# The type of an infinite product of spins

**The algebra depends on the state.** Sites $k=1,2,\dots$ do not interact. Each carries the algebra $M_d$ of complex $d\times d$ matrices, $d\ge2$, with matrix units $E_{ij}$, $i,j=0,\dots,d-1$, and the Hamiltonian $H=\varepsilon\,\mathrm{diag}(0,1,\dots,d-1)$ with gap $\varepsilon\ge0$. At $\beta=1/k_BT$ its Gibbs state is

$$\rho=\mathrm{diag}(p_0,\dots,p_{d-1}),\qquad p_j=\frac{\lambda^j}{1+\lambda+\dots+\lambda^{d-1}},\qquad \lambda=e^{-\beta\varepsilon}.$$

A spin one-half has $d=2$ and $\rho=\mathrm{diag}(1,\lambda)/(1+\lambda)$. The value $\lambda=0$ stands for the ground state $\rho=E_{00}$.

A *local* operator $A$ acts on the first $N$ sites, for some $N$, and the product state is $\omega(A)=\mathrm{tr}(\rho^{\otimes N}A)$. Give matrices the scalar product $\langle X,Y\rangle=\mathrm{tr}(X^\dagger Y)$, let operators act by left multiplication, and let $\Omega$ be the product of the unit vectors $\rho^{1/2}$ of all sites. The Hilbert space $\mathcal H$ is the completion of the local vectors $A\Omega$. The algebra $M$ is the weak closure of the local operators on $\mathcal H$, and $\omega(X)=\langle\Omega,X\Omega\rangle$ on $M$.

**What the labels mean.** A *factor* is a von Neumann algebra whose centre consists of the multiples of $1$. It has type I if it contains a minimal projection, and type I$_\infty$ if it is the algebra of all bounded operators on an infinite-dimensional space. It has type II$_1$ if it has a faithful normal tracial state and no minimal projection.

Suppose that $\Omega$ is *separating*: $X\Omega=0$ implies $X=0$ for $X\in M$. The closure $\mathcal S$ of the map $X\Omega\mapsto X^\dagger\Omega$ then has a polar decomposition $\mathcal S=C\Delta^{1/2}$, with $C$ antiunitary and $\Delta$ the *modular operator*. By the Tomita–Takesaki theorem the flow $\sigma_t(X)=\Delta^{it}X\Delta^{-it}$ maps $M$ onto itself. Its fixed points form the *centralizer* $M_\omega$.

Connes' invariant $S(M)$ is the intersection of the spectra of the modular operators of all faithful normal semifinite weights on $M$. A factor has type III$_\lambda$, $0<\lambda<1$, if $S(M)=\{0\}\cup\{\lambda^n:n\in\mathbb Z\}$, and type III$_1$ if $S(M)=[0,\infty)$. We use **Connes' theorem**: if $M$ is a factor, $\omega$ a faithful normal state and $M_\omega$ a factor too, then $S(M)=\mathrm{Sp}\,\Delta$.

## Problem 1. Why populations enter as ratios

*Find the modular operator and flow of one site for $0<\lambda\le1$.*

**Solution.** Since $\rho$ is invertible, every matrix has the form $X=A\rho^{1/2}$, and

$$\mathcal SX=A^\dagger\rho^{1/2}=\rho^{-1/2}X^\dagger\rho^{1/2}=\left(\rho^{1/2}X\rho^{-1/2}\right)^\dagger .$$

The map $CX=X^\dagger$ is antiunitary. The map $X\mapsto\rho^{1/2}X\rho^{-1/2}$ is positive, because it multiplies the orthonormal vectors $E_{ij}$ by $\sqrt{p_i/p_j}$. The polar decomposition is unique, so

$$\Delta X=\rho X\rho^{-1},\qquad \Delta E_{ij}=\frac{p_i}{p_j}E_{ij}=\lambda^{i-j}E_{ij}.\tag{1}$$

The normalization has cancelled. For $d=2$ the eigenvalues are $1,1,\lambda,\lambda^{-1}$. The flow is

$$\sigma_t(A)=\rho^{it}A\rho^{-it}=e^{-i\beta Ht}Ae^{i\beta Ht},$$

which is the Heisenberg evolution $e^{iH\tau/\hbar}Ae^{-iH\tau/\hbar}$ at the time $\tau=-\hbar\beta t$.

## Problem 2. Where the zero in the spectrum comes from

*Show that $\Omega$ is separating for $0<\lambda\le1$, and find the spectrum of $\Delta$ for the infinite chain.*

**Solution.** Right multiplications on finitely many sites commute with $M$. Applied to $\Omega$ they give every local vector, because $\rho^{1/2}$ is invertible. If $X\in M$ annihilates $\Omega$, it therefore annihilates a dense set, and $X=0$. Thus $\omega$ is faithful.

On each site choose an orthonormal basis made of the $E_{ij}$ with $i\ne j$ and of $d$ diagonal matrices, one of them $\rho^{1/2}$. The products that have $\rho^{1/2}$ on all but finitely many sites form an orthonormal basis of $\mathcal H$. On their finite linear combinations, which are the local vectors, $\mathcal S$ acts site by site as in Problem 1. These vectors are a core for $\mathcal S$ by Kaplansky's density theorem. Hence $\Delta$ is diagonal in this basis, and its eigenvalues are the finite products of the ratios in (1).

Each product is a power $\lambda^n$. Every integer $n$ occurs: put $E_{10}$ on $n$ sites if $n>0$, or $E_{01}$ on $|n|$ sites if $n<0$. The spectrum is the closure of the set of eigenvalues:

$$\mathrm{Sp}\,\Delta=\{0\}\cup\{\lambda^n:n\in\mathbb Z\}\qquad(0<\lambda<1).\tag{2}$$

Zero is no eigenvalue; it enters as the limit of $\lambda^n$ for $n\to\infty$, which takes infinitely many sites. For $\lambda=1$ we have $\Delta=1$.

## Problem 3. The hypothesis of Connes' theorem

*Show that $M$ and $M_\omega$ are both factors for $0<\lambda\le1$.*

**Solution.** A unitary $U$ that permutes the first $N$ sites is a local operator and commutes with $\rho^{\otimes N}$. Hence $U\in M_\omega$, and $\omega(UXU^\dagger)=\omega(X)$ for local $X$ and, by weak continuity, for all $X\in M$.

Let $Y$ lie in the centre of $M$ or in the centre of $M_\omega$. In either case it commutes with every such $U$. Subtract a multiple of $1$ so that $\omega(Y)=0$. Given $\delta>0$, choose a local $A$ with

$$\|(Y-A)\Omega\|<\delta .$$

We may take $\omega(A)=0$, since replacing $A$ by $A-\omega(A)$ removes the component of $(Y-A)\Omega$ along $\Omega$.

Now choose $U$ so that $A'=UAU^\dagger$ acts on sites disjoint from those of $A$. From $Y-A'=U(Y-A)U^\dagger$ and the invariance of $\omega$ follows $\|(Y-A')\Omega\|<\delta$. The vectors $A\Omega$ and $A'\Omega$ have equal norms. They are orthogonal, because in a product state $\omega(A^\dagger A')=\omega(A^\dagger)\,\omega(A')=0$. Therefore

$$\sqrt2\,\|A\Omega\|=\|(A-A')\Omega\|<2\delta,\qquad \|Y\Omega\|<(1+\sqrt2)\,\delta .$$

Since $\delta$ is arbitrary, $Y\Omega=0$, and $Y=0$ by Problem 2. Both centres consist of multiples of $1$.

## Problem 4. Three cases, three arguments

*Determine the type for $\lambda=0$, for $\lambda=1$ and for $0<\lambda<1$.*

**Solution.** Let $P_N=E_{00}^{\otimes N}$ project the first $N$ sites onto their lowest level.

*Case $\lambda=0$.* Here $\rho$ is not invertible, so we work with $M$ directly. If $A$ acts within the first $N$ sites, then $P_NA\Omega=\omega(A)\Omega$. The projections $P_N$ therefore converge strongly to $|\Omega\rangle\langle\Omega|$, which thus belongs to $M$. So does $|A\Omega\rangle\langle A'\Omega|$ for any local $A$ and $A'$. These operators span a weakly dense set of the bounded operators on $\mathcal H$, and $M$ has **type I$_\infty$**.

*Case $\lambda=1$.* Now $\rho=1/d$, so $\omega(XY)=\omega(YX)$ for local operators. Weak continuity in each argument in turn extends this to $M$, and $\omega$ is a faithful normal tracial state. If $e$ were a minimal projection, the comparison theorem for projections in a factor would give $\omega(P)\ge\omega(e)>0$ for every nonzero projection $P$. But $\omega(P_N)=d^{-N}\to0$. Hence $M$ has **type II$_1$**.

*Case $0<\lambda<1$.* By Problem 3 Connes' theorem applies, and (2) gives

$$S(M)=\{0\}\cup\{\lambda^n:n\in\mathbb Z\}.$$

Hence $M$ has **type III$_\lambda$**. For $d=2$ these are the Powers factors.

The invariant says more than that $\omega$ fails to be a trace. Any faithful normal semifinite trace would have modular operator $1$ and force $S(M)\subset\{1\}$, so there is none. Also, $\lambda$ is the largest element of $S(M)$ below $1$, so different values of $\lambda$ give non-isomorphic factors. Finally, $\Delta^{it}=1$ when $\lambda^{it}=1$, so the modular flow has the period

$$t_0=\frac{2\pi}{|\ln\lambda|}=\frac{2\pi}{\beta\varepsilon}.\tag{3}$$

## Problem 5. Two gaps, and how often each must occur

*At $0<T<\infty$, give the odd sites a gap $\varepsilon_1>0$ and the even sites a gap $\varepsilon_2>0$. Find the type. Compare with a chain in which a single site has the gap $\varepsilon_2$.*

**Solution.** Problem 3 carries over with permutations that keep odd and even sites apart. They preserve the state, and since both sublattices are infinite they can move any local operator to disjoint sites. Thus $S(M)=\mathrm{Sp}\,\Delta$ again. The construction of Problem 2 gives the eigenvalues

$$e^{-\beta\gamma},\qquad \gamma\in G=\{m\varepsilon_1+n\varepsilon_2:m,n\in\mathbb Z\}.$$

If the ratio of the gaps is rational, write $\varepsilon_1=a\varepsilon_0$ and $\varepsilon_2=b\varepsilon_0$ with coprime positive integers $a,b$. Bézout's identity gives $G=\varepsilon_0\mathbb Z$, so the type is III$_{\lambda_0}$ with $\lambda_0=e^{-\beta\varepsilon_0}$.

If the ratio is irrational, the fractional parts of $n\varepsilon_2/\varepsilon_1$ for $n=0,\dots,K$ are distinct, and two of them differ by less than $1/K$. So $G$ contains a positive element below $\varepsilon_1/K$, together with all its integer multiples. As $K$ is arbitrary, $G$ is dense in $\mathbb R$. Then $S(M)=[0,\infty)$, and $M$ has **type III$_1$**.

A single site with the gap $\varepsilon_2$ acts differently. Its Hilbert space is the space of all $d\times d$ matrices, with $M_d$ acting from the left, for every invertible $\rho$. Changing its gap changes $\Omega$ but leaves $\mathcal H$ and $M$ as they were. The type stays III$_{\lambda_1}$ with $\lambda_1=e^{-\beta\varepsilon_1}$, although for an irrational ratio $\Delta$ gains the eigenvalue $e^{-\beta\varepsilon_2}$, which lies outside $S(M)$. The spectrum of one modular operator thus does not fix the type without a condition such as that of Problem 3.

## Problem 6. An ideal paramagnet of Ce³⁺ ions

*Find the type of an infinite ideal paramagnet of Ce³⁺ ions at a temperature of 1 K in a field of 1 T. As a model, assume for each ion one electron with orbital angular momentum $l=$ 3, spin $s=$ 0.5 and spin g-factor $g_s=$ 2, confined to the multiplet $J=$ 2.5. Assume no crystal field, no nuclear spin and no coupling between ions. Then place every second ion in a different field.*

**Solution.** Landé's formula gives

$$g_J=1+(g_s-1)\frac{J(J+1)+s(s+1)-l(l+1)}{2J(J+1)}=\frac67 .$$

The Zeeman energies in a field $B$ are $g_J\mu_BBm_J$, with $m_J=-5/2,\dots,5/2$. Up to a constant, which cancels in $\rho$, this is our Hamiltonian with $d=6$ and $\varepsilon=g_J\mu_BB$. The model's gap is 0.0496 meV, so that $\beta\varepsilon=$ 0.576 and

$\lambda=e^{-g_J\mu_BB/k_BT}=$ 0.562.

The lowest level has the population $p_0=(1-\lambda)/(1-\lambda^6)=$ 0.452, and each higher one has $\lambda$ times that of the level below. By (1) a single ion contributes the modular eigenvalues $\lambda^{-5},\dots,\lambda^5$. Their products are the same powers of $\lambda$ that a spin one-half with this gap generates.

By Problem 4 the infinite model paramagnet is a factor of **type III$_\lambda$** with $\lambda=$ 0.562. By (3) its modular flow has the period $t_0=$ 10.9. This corresponds to the time $\hbar\beta t_0=2\pi\hbar/\varepsilon=$ 8.34 × 10⁻¹¹ s, the Larmor period. In zero field the type is II$_1$, and in the ground state at nonzero field it is I$_\infty$. A finite sample of $N$ ions has the algebra $M_{6^N}$, of type I at every field and temperature.

If every second ion sits in the field $3B/2$, the gaps are $2\varepsilon_0$ and $3\varepsilon_0$ with $\varepsilon_0=\varepsilon/2$. By Problem 5 the type is III$_{\lambda_0}$ with $\lambda_0=\sqrt\lambda=$ 0.750.

If every second ion sits in the field $\sqrt2\,B$, the group $G$ contains $(\sqrt2-1)^r\varepsilon$ for every positive integer $r$, since each such power is an integer combination of $1$ and $\sqrt2$. For example, $(\sqrt2-1)^4=17-12\sqrt2$ gives the modular eigenvalue 0.9832. As $r$ grows these eigenvalues tend to $1$, their integer powers together become dense in $[0,\infty)$, and the paramagnet is a factor of **type III$_1$**.

How close to $1$ can a modular eigenvalue come from below? The plot shows, against temperature at $B=$ 1 T, the largest such eigenvalue for the uniform field, $\lambda$, and for every second ion in the field $3B/2$, $\lambda_0$, together with the eigenvalues $\exp[-(\sqrt2-1)^r\beta\varepsilon]$ for $r=2$ and $r=4$ when every second ion is in the field $\sqrt2\,B$. In the first two cases no eigenvalue lies between the curve and $1$, whereas in the third each step in $r$ shifts the curve to lower temperatures by the same factor, so that at any fixed $T>0$ the eigenvalues come arbitrarily close to $1$.

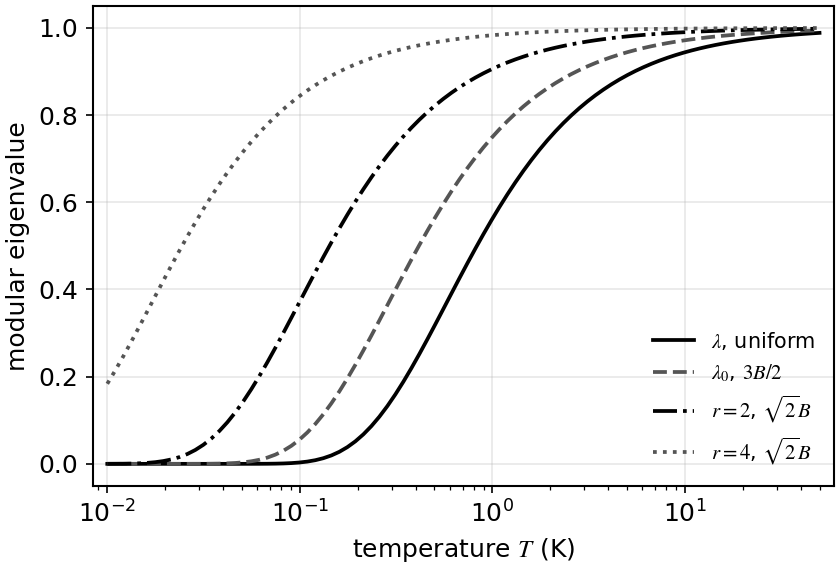

